# Penetration length of mobile defects ahead of a receding surface

**Premises and conventions.** A solid fills the half-space below a flat surface, which etching moves into the solid at constant speed $v>0$. The coordinate $z$ is fixed in the solid and points inward. The surface lies at $z=vt$, and $x=z-vt\ge 0$ is the depth below the momentary surface.

Mobile point defects are created at the surface alone. They diffuse with constant diffusivity $D$ and are trapped at a rate $1/\tau$ per defect, where $\tau$ is the lifetime before trapping. Trapped defects stay at their $z$ until the surface reaches them. There is no drift in an electric field, no release from traps and no saturation of traps. The etch has run long enough for all densities to depend on $x$ alone, and they vanish at great depth.

## Problem 1. The balance seen from the surface

Find the equation for the mobile density $c(x)$.

**Solution.** At a fixed point of the solid, diffusion and trapping give

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial z^2}-\frac{c}{\tau}.$$

The density depends on $z$ and $t$ through $x=z-vt$. Hence $\partial c/\partial t=-v\,c'$ and $\partial^2c/\partial z^2=c''$, where a prime denotes $d/dx$. Substitution gives

$$D\,c''+v\,c'-\frac{c}{\tau}=0 .$$

The term $v\,c'$ expresses the approach of the surface: a point of the solid moves to smaller $x$ as time passes.

## Problem 2. The penetration length

Solve the equation for a surface density $c(0)=c_0$, and identify the decay length $\lambda$.

**Solution.** The trial function $e^{-kx}$ leads to

$$Dk^2-vk-\frac1\tau=0,\qquad k_\pm=\frac{v\pm\sqrt{v^2+4D/\tau}}{2D}.$$

The product of the roots is $-1/(D\tau)<0$, so $k_+$ is positive and $k_-$ is negative. The solution with $k_-$ grows with depth and is excluded. What remains is

$$c(x)=c_0e^{-x/\lambda},\qquad \boxed{\lambda=\frac1{k_+}=\frac{2D}{v+\sqrt{v^2+4D/\tau}}}$$

This length is also the mean depth of the mobile defects, since

$$\frac{\int_0^\infty x\,c\,dx}{\int_0^\infty c\,dx}=\lambda .$$

Putting $k=1/\lambda$ into the quadratic equation gives a relation used repeatedly below:

$$\frac{D}{\lambda^2}=\frac v\lambda+\frac1\tau. \tag{A}$$

## Problem 3. Slow and fast etching

(a) Find the limits of $\lambda$ for slow and fast etching at fixed $D$ and $\tau$.
(b) Show that $\lambda$ lies below both limiting expressions and falls as $v$ rises.
(c) Find the speed that halves the length of the surface at rest.

**Solution.** (a) Define the dimensionless speed $\beta=\tfrac12 v\sqrt{\tau/D}$. Then $v=2\beta\sqrt{D/\tau}$, and the boxed result becomes

$$\lambda=\frac{\sqrt{D\tau}}{\beta+\sqrt{1+\beta^2}}=\sqrt{D\tau}\left(\sqrt{1+\beta^2}-\beta\right).$$

For $\beta\to0$ this gives $\lambda\to\sqrt{D\tau}$. For the other limit, form

$$\frac{v\lambda}{D}=\frac{2\beta}{\beta+\sqrt{1+\beta^2}}\to1\qquad(\beta\to\infty),$$

so that $\lambda$ approaches $D/v$. Slow and fast therefore mean $v\ll2\sqrt{D/\tau}$ and $v\gg2\sqrt{D/\tau}$.

(b) Both terms on the right of (A) are positive. Keeping one at a time gives $D/\lambda^2>1/\tau$ and $D/\lambda^2>v/\lambda$, hence

$$\lambda<\sqrt{D\tau},\qquad \lambda<\frac Dv .$$

Multiplying (A) by $\lambda$ and solving for the speed gives

$$v=\frac D\lambda-\frac\lambda\tau .$$

The right side falls as $\lambda$ grows, so a higher speed belongs to a shorter length.

The plot below shows $\lambda$ in units of $\sqrt{D\tau}$ against the dimensionless speed $\beta$, with $D$ and $\tau$ held fixed. The full result follows the slow limit at small $\beta$ and the fast limit at large $\beta$, and it stays below both. On the logarithmic scale the gap to the lower of the two limits is widest where they cross, at $\beta=1/2$.

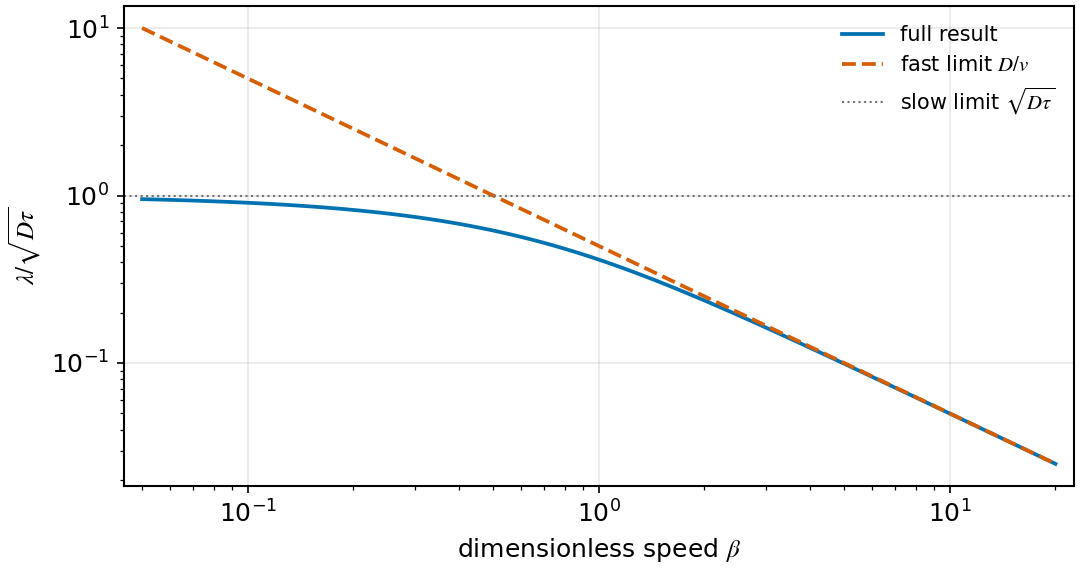

(c) With $\lambda=\tfrac12\sqrt{D\tau}$ the last formula gives

$$v=2\sqrt{\frac D\tau}-\frac12\sqrt{\frac D\tau}=\frac32\sqrt{\frac D\tau}.$$

## Problem 4. Surface density from the supply of defects

Let $J$ be the net number of mobile defects that enter the solid per area and time, counted relative to the moving surface. Express $c_0$ through $J$.

**Solution.** Relative to the moving surface, the inward flux consists of diffusion, $-Dc'$, and the motion of the solid toward the surface, $-vc$. At $x=0$,

$$J=-Dc'(0)-vc_0=c_0\left(\frac D\lambda-v\right)=\frac{c_0\lambda}{\tau},$$

where the last step uses (A). Therefore

$$c_0=\frac{J\tau}{\lambda}.$$

The total trapping rate per area is $\int_0^\infty (c/\tau)\,dx=c_0\lambda/\tau=J$. Every defect counted in $J$ is thus balanced by one trapping event.

## Problem 5. Trapped defects and the total density

Find the trapped density $N(x)$, the total density $n=c+N$ and the mobile fraction $c/n$.

**Solution.** A point now at depth $x$ was at depth $x+vs$ a time $s$ earlier. Adding up all trapping at that point gives

$$N(x)=\int_0^\infty\frac{c(x+vs)}{\tau}\,ds=\frac{c_0\lambda}{v\tau}e^{-x/\lambda}=\frac Jv e^{-x/\lambda}.$$

The trapped defects have the same penetration length as the mobile ones. The sum is

$$n(x)=J\left(\frac\tau\lambda+\frac1v\right)e^{-x/\lambda}.$$

Multiplying (A) by $\lambda\tau/v$ gives $D\tau/(v\lambda)=\tau+\lambda/v$. Division by $\lambda$ turns the bracket into $D\tau/(v\lambda^2)$, so

$$n(x)=\frac{J}{v}\,\frac{D\tau}{\lambda^2}\,e^{-x/\lambda},\qquad \frac cn=\frac{v\lambda}{D}.$$

By the limits of Problem 3, the mobile fraction tends to 0 for slow etching and to 1 for fast etching.

## Problem 6. A quantum well below an etched GaAs cap

A model GaAs quantum-well structure is thinned by vapour etching at $v=$ 0.02 nm/s. The well is $L=$ 8 nm wide, and its upper edge lies at depth $d=$ 20 nm when the etch stops. The following parameters are assumed, with $D$ and $\tau$ taken as equal in cap, well and barriers:

- diffusivity $D=$ 0.1 nm²/s
- lifetime before trapping $\tau=$ 1000 s
- net supply $J=$ 10⁸ cm⁻² s⁻¹

(a) Find the penetration length and the mobile fraction.
(b) Find the number of defects per area inside the well at the moment the etch stops.
(c) Find the cap thickness at which this number equals a prescribed limit $S_{\max}=$ 10⁸ cm⁻².

**Solution.** (a) The dimensionless speed is $\beta=$ 1, and the boxed formula gives

$\lambda=$ 4.14 nm.

The mobile fraction is $v\lambda/D=$ 0.828. More than half of the defects are still mobile when the etch stops, so the count in the well must include them.

(b) Integrating the total density across the well gives

$$S(d)=\int_d^{d+L}n\,dx=\frac{JD\tau}{v\lambda}\,e^{-d/\lambda}\left(1-e^{-L/\lambda}\right).$$

The total density at the surface is $n(0)=$ 2.91 × 10¹⁷ cm⁻³, and the well contains

$S=$ 8.26 × 10⁸ cm⁻².

This exceeds the prescribed limit.

(c) Setting $S(d)=S_{\max}$ and solving for the depth yields

$$d_{\min}=\lambda\ln\left[\frac{JD\tau}{v\lambda S_{\max}}\left(1-e^{-L/\lambda}\right)\right].$$

Since $S(d)$ falls with $d$, the limit is met for every cap at least this thick. The table also shows the result of putting each limiting length in place of $\lambda$ in this formula.

| Length inserted | Length (nm) | Cap thickness (nm) |
|---|---:|---:|
| Full result $\lambda$ | 4.14 | 28.7 |
| Fast limit $D/v$ | 5 | 33.4 |
| Slow limit $\sqrt{D\tau}$ | 10 | 56.2 |

The etch must therefore stop with 28.7 nm of cap above the well, which is 8.74 nm more than in the original plan. For these parameters both limiting lengths demand a thicker cap than the full result does. The values are those of the model with its assumed $D$, $\tau$ and $J$.